# Appendix A. Limits and scaling of drain-induced barrier lowering in an undoped fin

## A.1 Model and conventions

An n-channel fin occupies $0\le x\le L$ from source to drain and $|y|\le t/2$ across its width $t$. Both side walls carry a gate on an oxide of thickness $t_{ox}$. The relative permittivities of body and oxide are $\varepsilon_s$ and $\varepsilon_{ox}$, and terminal voltages are measured from the source. All results, including the limiting forms, are those of the quasi-two-dimensional model defined by five premises.

1. The body is undoped, its mobile charge is set to zero, and the potential does not vary along the fin height.
2. The potential is parabolic across the fin, $\phi(x,y)=\psi(x)+c(x)y^2$, and Laplace's equation is imposed on the midplane $y=0$.
3. The oxide field is normal to the wall. The gate has the potential $\psi_g=V_g-V_{fb}$, with a constant flat-band voltage $V_{fb}$.
4. The ends are pinned at $\psi(0)=V_{bi}$ and $\psi(L)=V_{bi}+V_{ds}$, with a constant built-in potential $V_{bi}$ and $V_{ds}\ge0$.
5. An electron has the potential energy $-q\psi$, so the top of the barrier is the minimum $\psi_m$ of $\psi$. The threshold voltage $V_t$ is the gate voltage at which $\psi_m$ equals a fixed value $\psi_t<V_{bi}$.

With the oxide length $\ell=\varepsilon_s t_{ox}/\varepsilon_{ox}$, continuity of the normal displacement at the wall reads $\ell\,\partial_y\phi=\psi_g-\phi$ at $y=t/2$. This gives $c\,(t^2/4+t\ell)=\psi_g-\psi$. Laplace's equation on the midplane, $\psi''+2c=0$, then becomes

$$\psi''=\frac{\psi-\psi_g}{\lambda^2},\qquad \lambda^2=\frac{t^2}{8}+\frac{t\ell}{2},\tag{1}$$

which defines the scale length $\lambda$. The solution with the pinned ends is

$$\psi=\psi_g+(V_{bi}-\psi_g)\frac{\sinh[(L-x)/\lambda]}{\sinh(L/\lambda)}+(V_{bi}+V_{ds}-\psi_g)\frac{\sinh(x/\lambda)}{\sinh(L/\lambda)}.\tag{2}$$

The barrier height at threshold $B$ (in volts), the threshold roll-off $A$ and the coefficient $D$ of drain-induced barrier lowering are defined by

$$B=V_{bi}-\psi_t,\qquad A=V_{fb}+\psi_t-V_t,\qquad D=-\frac{dV_t}{dV_{ds}}=\frac{dA}{dV_{ds}}.$$

## A.2 Dimensional analysis

Equation (1) is unchanged when a constant is added to all potentials. Measured from $\psi_t$, the problem at threshold has the gate at $-A$, the ends at $B$ and $B+V_{ds}$, and the minimum at zero. Hence $A$ is determined by $L$, $\lambda$, $B$ and $V_{ds}$. These five quantities have two independent dimensions, length and voltage, and form three dimensionless groups:

$$A=B\,f(u,v),\qquad u=\frac{L}{2\lambda},\qquad v=\frac{V_{ds}}{B},\qquad D=\frac{\partial f}{\partial v}.\tag{3}$$

The zero-bias coefficient $D_0=D(u,0)$ is therefore a function of $u$ alone, independent of the level $\psi_t$ chosen to define threshold. The drain bias enters through its ratio to $B$, so raising the bias and lowering the barrier have the same effect on $D$. The cross-section enters through $\lambda$, which by (1) is $\ell$ times a function of $t/\ell$. The regimes are thus classified by $u$, $v$ and $t/\ell$.

## A.3 Closed form at zero drain bias

For $V_{ds}=0$, equation (2) reduces to

$$\psi=\psi_g+(V_{bi}-\psi_g)\frac{\cosh[(x-L/2)/\lambda]}{\cosh u},$$

whose minimum at threshold lies at $x_m=L/2$. Because $\psi'(x_m)=0$, a displacement of the minimum does not change $\psi_m$ to first order. The derivatives of $\psi_m$ are thus the partial derivatives of (2) at fixed $x=L/2$:

$$\frac{\partial\psi_m}{\partial V_g}=1-\frac{1}{\cosh u},\qquad \frac{\partial\psi_m}{\partial V_{ds}}=\frac{\sinh u}{\sinh 2u}=\frac{1}{2\cosh u}.\tag{4}$$

Holding $\psi_m$ fixed makes $D_0$ the ratio of the drain coupling to the gate coupling. With $\cosh u-1=2\sinh^2(u/2)$,

$$\boxed{D_0=\frac{1}{2(\cosh u-1)}=\frac{1}{4\sinh^2[L/(4\lambda)]}}\tag{5}$$

The threshold condition at zero bias is $A=(A+B)/\cosh u$. The roll-off $A_0$ and the inverse gate coupling $n_0=(\partial\psi_m/\partial V_g)^{-1}$ are therefore fixed by the same function:

$$A_0=2BD_0,\qquad n_0=1+2D_0.\tag{6}$$

Since $A_0\to0$ for $L\to\infty$, the long-channel threshold is $V_{fb}+\psi_t$.

## A.4 Long and short gates

**Long gates, $u\gg1$.** Writing (5) in exponentials gives a series that converges for every $u>0$:

$$D_0=\frac{e^{-u}}{(1-e^{-u})^2}=\sum_{k=1}^{\infty}k\,e^{-ku}=e^{-u}\left(1+2e^{-u}+\dots\right).\tag{7}$$

The leading term is $\exp[-L/(2\lambda)]$. Its decay length is $2\lambda$ because the drain perturbation decays over $\lambda$ and has to cover the distance $L/2$ to the barrier, while the gate coupling in (4) tends to one.

**Short gates, $u\ll1$.** Inserting $2(\cosh u-1)=u^2(1+u^2/12+\dots)$ in (5) gives

$$D_0=\frac{1}{u^2}-\frac{1}{12}+O(u^2).\tag{8}$$

The leading term is the power law $4\lambda^2/L^2$. By (4) the drain coupling saturates at $1/2$, and the divergence comes from the gate coupling, which vanishes as $u^2/2$. The two couplings are equal, and $D_0=1$, at $\cosh u=3/2$, that is at $L/\lambda$ = 1.92.

**Crossover.** The two leading terms differ from $D_0$ by the factors

$$\frac{D_0}{e^{-u}}=\frac{1}{(1-e^{-u})^2},\qquad \frac{u^{-2}}{D_0}=\left[\frac{\sinh(u/2)}{u/2}\right]^2.\tag{9}$$

Both exceed one, so $e^{-u}<D_0<u^{-2}$ and the asymptotes do not intersect. The first factor falls monotonically from infinity to one, and the second rises from one to infinity. We define the crossover as the single point where they are equal:

$$4\sinh^2(u_\times/2)=u_\times e^{u_\times/2}.\tag{10}$$

The root is $u_\times$ = 1.95, or $L/\lambda$ = 3.90, and each asymptote is there off by a factor of 1.36.

By (9), the exponential lies within a fraction $\delta$ of $D_0$ for $u\ge-\ln(1-\sqrt{1-\delta})$, and the power law does so while the second factor is at most $1+\delta$. For a tolerance of 10%, these conditions are $L/\lambda\ge$ 5.94 and $L/\lambda\le$ 2.15, respectively.

The factors (9) measure how far each leading term lies from $D_0$, and they appear as vertical gaps when all three are plotted on a logarithmic scale against $L/\lambda=2u$. The closed form (5) leaves the power law above it and approaches the exponential below it, with equal gaps at the crossover $L/\lambda$ = 3.90. Between the outer marks at $L/\lambda$ = 2.15 and 5.94, neither asymptote is within 10% of $D_0$.

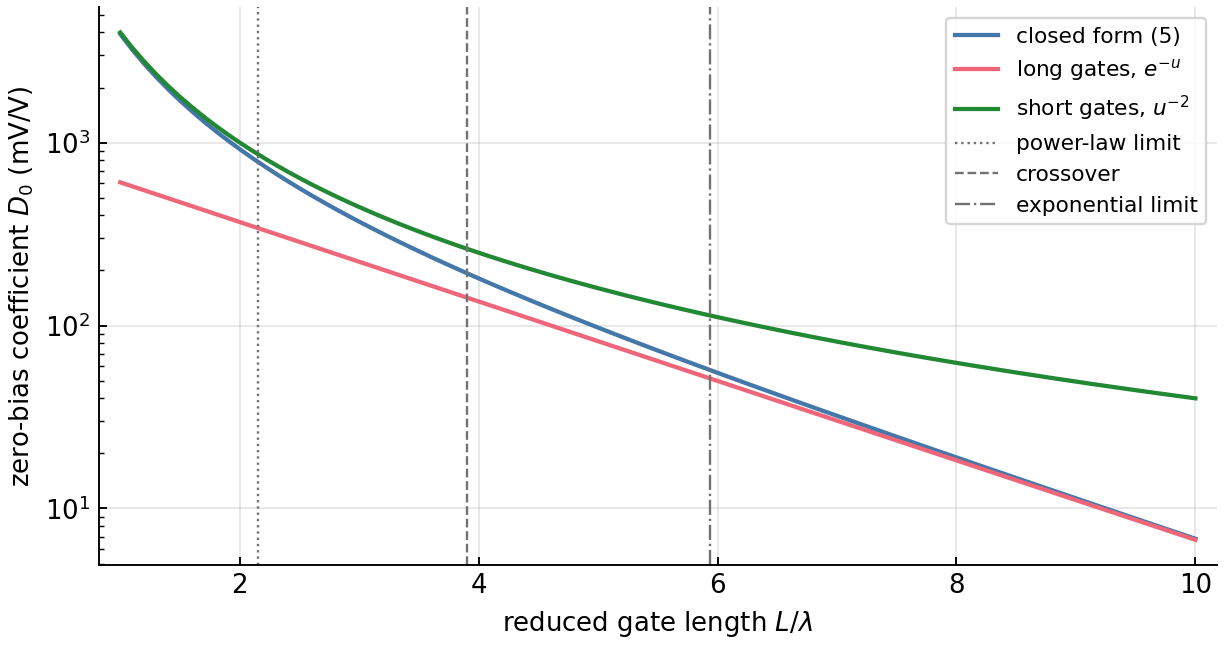

## A.5 Solution at finite drain bias

The range of bias over which (5) applies follows from the full function $f(u,v)$. At threshold both ends lie above $\psi_t$, so the minimum is interior. The solution of (1) with value $\psi_t$ and zero slope at $x_m$ is $\psi=\psi_g+A\cosh[(x-x_m)/\lambda]$. With $p_s=x_m/(2\lambda)$ and $p_d=(L-x_m)/(2\lambda)$, the end conditions are

$$A\sinh^2p_s=\frac{B}{2},\qquad A\sinh^2p_d=\frac{B+V_{ds}}{2},\qquad p_s+p_d=u.\tag{11}$$

The addition theorems give the identity

$$\sinh^2u=\sinh^2p_s+\sinh^2p_d+2\sinh p_s\sinh p_d\cosh u.$$

Substituting (11) eliminates $x_m$. With $r=\sqrt{1+v}$,

$$f=\frac{2+v+2r\cosh u}{2\sinh^2u},\qquad D=\frac{1+r^{-1}\cosh u}{2\sinh^2u}.\tag{12}$$

At $r=1$ this reproduces (5) and (6). The ratio of the end conditions, $\sinh p_d=r\sinh p_s$, locates the barrier:

$$x_m=\lambda\ln\frac{r+e^{u}}{r+e^{-u}}.\tag{13}$$

Define the secant coefficient $\bar D=[V_t(0)-V_t(V_{ds})]/V_{ds}$ and the weight $w=\cosh u/(1+\cosh u)$, which lies between $1/2$ and $1$. Equation (12) then gives

$$\frac{D}{D_0}=1-w\,\frac{r-1}{r},\qquad \frac{\bar D}{D_0}=1-w\,\frac{r-1}{r+1}.\tag{14}$$

It follows that $D<\bar D<D_0$ for $v>0$. The product $D_0V_{ds}$ is thus an upper bound on the threshold shift caused by the drain.

## A.6 Regimes of drain bias

**Low bias, $v\ll1$.** Expansion of (13) and (14) with $r=1+v/2-v^2/8+\dots$ yields

$$\frac{D}{D_0}=1-\frac{wv}{2}+O(v^2),\qquad \frac{\bar D}{D_0}=1-\frac{wv}{4}+O(v^2),$$

$$x_m=\frac L2-\frac{\lambda v}{2}\tanh\frac u2+O(v^2).$$

The barrier moves towards the source, and the first correction to the secant coefficient is half that to the differential one. By (14), $D$ falls short of $D_0$ by at most a fraction $\delta<w$ as long as

$$v\le(1-\delta/w)^{-2}-1.\tag{15}$$

**Intermediate bias, $1\ll v\ll\sinh^2u$.** The small- and large-$v$ asymptotes of $1/r$, namely $1$ and $v^{-1/2}$, meet at $v=1$. The first bias crossover is therefore $V_{ds}=B$. Beyond it, expansion of (12) in $1/v$ and $e^{-2u}$ gives

$$D=\frac{e^{-u}}{\sqrt v}\left(1-\frac{1}{2v}+\frac{\sqrt v}{\cosh u}+3e^{-2u}+\dots\right).\tag{16}$$

The leading term corresponds to a roll-off that grows as $2e^{-u}\sqrt{BV_{ds}}$.

**High bias, $v\gg\cosh^2u$.** The two terms of $D$ in (12) are equal at $r=\cosh u$, so the second bias crossover is $V_{ds}=B\sinh^2u$. It lies above the first when $\sinh u>1$, that is for $L/\lambda>$ 1.76, and shorter gates have no intermediate regime. For long gates, (13) places the barrier at $x_m\to\lambda\ln3$ at this crossover. At higher bias,

$$D=D_\infty\left[1+\frac{\cosh u}{\sqrt v}+O(v^{-3/2})\right],\qquad D_\infty=\frac{1}{2\sinh^2u}=\frac{D_0}{1+\cosh u},\tag{17}$$

and the barrier approaches the source, the leading term of $x_m$ being $2\lambda\sinh u/\sqrt v$.

**Order of limits.** At fixed $v$, the long- and short-gate expansions of (12) are

$$D=\frac{e^{-u}}{r}+2e^{-2u}+O(e^{-3u}),\qquad D=\frac{1+1/r}{2u^2}-\frac16+\frac{1}{12r}+O(u^2).\tag{18}$$

A fixed bias changes the long-gate prefactor and leaves the decay length at $2\lambda$. If $v\to\infty$ is taken first, $D_\infty$ has the long-gate form $2\exp(-L/\lambda)$ with the decay length $\lambda$, since the barrier is then a full gate length from the drain. At a given bias the two terms of (12) exchange dominance at $L=2\lambda\,\mathrm{arcosh}\,r$. For short gates the bias reduces the coefficient of $u^{-2}$ from $1$ towards $1/2$.

## A.7 Fin width and scaling rules

The two terms of $\lambda^2$ in (1) are equal at $t=4\ell$. On either side of this crossover,

$$\lambda=\sqrt{\frac{t\ell}{2}}\left(1+\frac{t}{8\ell}+\dots\right)\quad(t\ll4\ell),\qquad \lambda=\frac{t}{\sqrt8}\left(1+\frac{2\ell}{t}+\dots\right)\quad(t\gg4\ell).$$

Logarithmic differentiation of (5) and (1), with $\sigma=u\coth(u/2)$, gives the sensitivities

$$\frac{\partial\ln D_0}{\partial\ln L}=-\sigma,\qquad \frac{\partial\ln D_0}{\partial\ln t}=\sigma\,\frac{t+2\ell}{t+4\ell},\qquad \frac{\partial\ln D_0}{\partial\ln\ell}=\sigma\,\frac{2\ell}{t+4\ell}.\tag{19}$$

They sum to zero, so a common rescaling of $L$, $t$ and $\ell$ leaves $D_0$ unchanged. The factor $\sigma$ tends to two for short gates and to $u$ for long ones. Since $t+2\ell>2\ell$, a small relative change of fin width affects $D_0$ more than the same relative change of oxide thickness.

Inverting (5) for a target $D_*$, and (1) for the width, gives

$$\frac{L}{\lambda}=4\,\mathrm{arsinh}\frac{1}{2\sqrt{D_*}},\qquad t=\sqrt{4\ell^2+8\lambda^2}-2\ell.\tag{20}$$

Constant $D_0$ requires $\lambda\propto L$. With the oxide held fixed, the width then follows the asymptote $\sqrt8\,\lambda-2\ell$ for wide fins and $2\lambda^2/\ell\propto L^2$ for narrow ones.

## A.8 Numbers for a silicon fin

**Zero bias.** For $L$ = 16 nm and $\lambda$ = 3.5 nm, the reduced length is $u$ = 2.29. Equations (5) and (6) give $D_0$ = 126 mV/V and $n_0$ = 1.25.

The gate is longer than the crossover length of 13.6 nm, but neither leading term meets the 10% tolerance. The exponential needs $L\ge$ 20.8 nm, and the power law needs $L\le$ 7.52 nm. The exponential gives 102 mV/V, which is 19% too low, and the second term of (7) reduces the deficit to 2.9%.

**Finite bias.** We take an assumed barrier height $B$ = 0.3 V, so the following bias-dependent values belong to the model with that barrier. The zero-bias roll-off is $A_0$ = 75.6 mV. By (15), $D$ stays within 10% of $D_0$ up to $V_{ds}$ = 88 mV. The two bias crossovers lie at 0.3 V and 7.1 V.

A drain bias of 0.7 V, or $v$ = 2.33, lies between them. The barrier has then moved from the gate centre to $x_m$ = 6.30 nm. The threshold shift is 66.8 mV, against the bound $D_0V_{ds}$ = 88.2 mV.

The table varies the gate length at the same $\lambda$. Its last five columns are in mV/V, with $D$ and $\bar D$ evaluated at 0.7 V.

| $L$ (nm) | $u$ | $D_0$ | $e^{-u}$ | $u^{-2}$ | $\bar D$ | $D$ |
|---|---|---|---|---|---|---|
| 8 | 1.14 | 687 | 319 | 766 | 560 | 491 |
| 12 | 1.71 | 268 | 180 | 340 | 210 | 178 |
| 16 | 2.29 | 126 | 102 | 191 | 95.4 | 78.6 |
| 24 | 3.43 | 34.6 | 32.4 | 85.1 | 25.1 | 19.9 |
| 32 | 4.57 | 10.6 | 10.3 | 47.9 | 7.54 | 5.88 |

**Cross-section.** We use the compiled static dielectric constant of silicon, $\varepsilon_s$ = 11.7 (Ioffe Institute), and a model oxide with assumed values $\varepsilon_{ox}$ = 4 and $t_{ox}$ = 1 nm. Then $\ell$ = 2.92 nm, and by (20) the given scale length corresponds to a model fin of width 5.65 nm, below the crossover $4\ell$ = 11.7 nm. By (19), $D_0$ varies locally with the exponents −2.80 in gate length, 1.86 in fin width and 0.945 in oxide thickness.

A target of $D_*$ = 100 mV/V requires $L/\lambda$ = 4.96. It is reached by lengthening the gate to 17.3 nm at fixed $\lambda$, or by reducing $\lambda$ to 3.23 nm at fixed $L$, which with the model oxide means a fin width of 4.99 nm.